# Band width and band mass in a donor array

**The claim:** At $10^{19}\ \mathrm{cm^{-3}}$ the donor band in silicon is a quarter narrower than the free-electron formula says, so its electrons are about a third heavier than free-electron theory assumes.

The test below uses donors on a simple cubic lattice, each attracting an electron by a bare Coulomb potential, with a uniform neutralizing background. The bands are those of one electron in a single valley with a spherical mass $m=0.298\,m_e$. In panel (a), compare the blue curve with the lower dashed one twice: at R, then between Γ and the point where blue meets the dotted line.

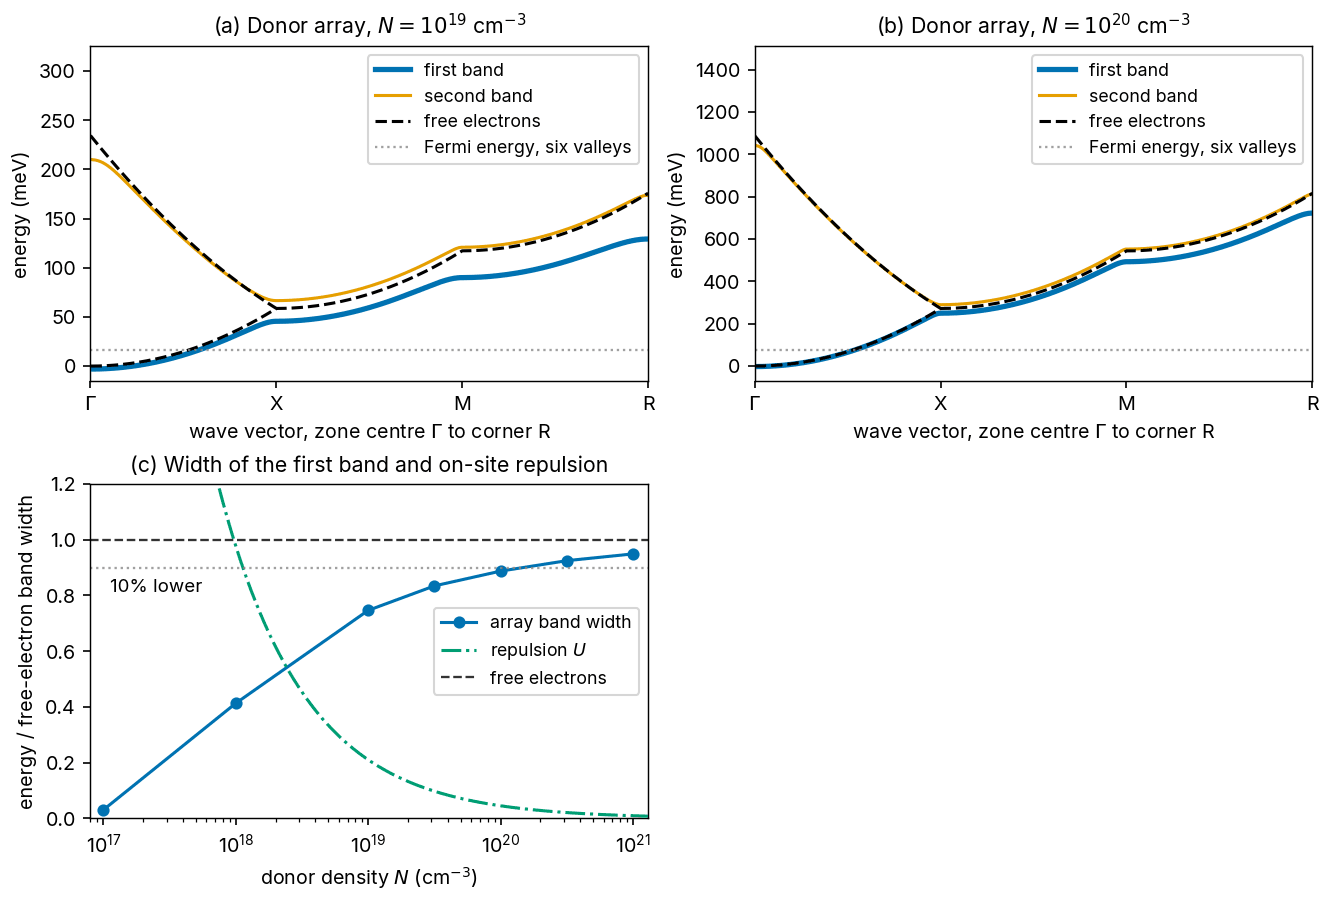

The missing width is plain at R. Near Γ the blue curve also lies below the dashed one, but there it runs almost parallel to it. A parallel shift changes the energy of the band bottom and leaves the mass alone.

Measure each curve from its own value at Γ. Six tenths of the way to X, the free-electron energy has risen by 20.9 meV and the array band by 20.3 meV, a difference of 3%. With six valleys sharing the electrons, the filled states are only about 16 meV deep and end a little over halfway to X. Along this direction, then, the occupied part of the band follows

$$E(k)\approx E_\Gamma+\frac{\hbar^2k^2}{2m}$$

closely, where $k$ is the wave number and $E_\Gamma$ the shifted bottom. The quarter is lost higher up, among empty states.

## Why the top suffers first

The lattice potential mixes plane waves. Its strongest component has magnitude $V=C/(\pi d)$, where $d$ is the donor spacing and $C=0.1231$ eV nm is the Coulomb constant divided by silicon's permittivity. For $d=4.64$ nm, $V=8.4$ meV.

At Γ the lowest wave can mix only with waves far above it: follow the upper dashed curve to the left axis. The effect is of second order in $V$, and it changes little over the filled states.

At R, eight plane waves have the same free-electron energy, so the potential acts in first order. Adding its components between these waves gives a lowering of

$$V\left(3+\tfrac32+\tfrac13\right)=4.83\,V\approx41\ \mathrm{meV}.$$

Read the drop from dashed to blue at R in panel (a): this estimate accounts for most of it.

It also predicts how the width formula improves. The lowering scales as $1/d$, the free-electron width as $1/d^2$, so the fractional error scales as $d$, or $N^{-1/3}$ for donor density $N$. Ten times more donors should cut the error by 2.15. In panel (c), take the distance of the blue points from the dashed line at $10^{19}$, $10^{20}$ and $10^{21}\ \mathrm{cm^{-3}}$; both steps come close to that factor.

## The range

For purely Coulombic donors, the two formulas hold as follows.

- **Full band width**, $3\hbar^2\pi^2/(2md^2)$: good to 10% above roughly $1.5\times10^{20}\ \mathrm{cm^{-3}}$, where the blue line in (c) crosses the dotted one.
- **Shape of the band bottom**, $\hbar^2k^2/(2m)$: at $10^{19}\ \mathrm{cm^{-3}}$, good to 3% at six tenths of the way from Γ to X and to about 7% at nine tenths. At $10^{20}\ \mathrm{cm^{-3}}$, the error at six tenths is only about 0.5%.

Neither range carries over automatically to real donors, whose 45 meV level requires an extra short-range well. Adding it reduces the width at $10^{20}\ \mathrm{cm^{-3}}$ from 724 to 537 meV, about a third below the free-electron value. Its effect on the shape of the band bottom was not calculated.

Repulsion sets a separate condition on using the one-electron band for carriers. Two electrons on one donor cost $U=37$ meV, without screening by mobile electrons. At $10^{19}\ \mathrm{cm^{-3}}$ the green curve in (c) lies well below the blue one, yet $U$ is more than twice the 16 meV filled depth. At $10^{20}\ \mathrm{cm^{-3}}$ the order is reversed: the filled depth is 74 meV, twice $U$. In the Coulomb array the free-electron mass is thus a good band mass at both densities, but only at the higher one does the kinetic scale of the occupied states exceed this repulsion.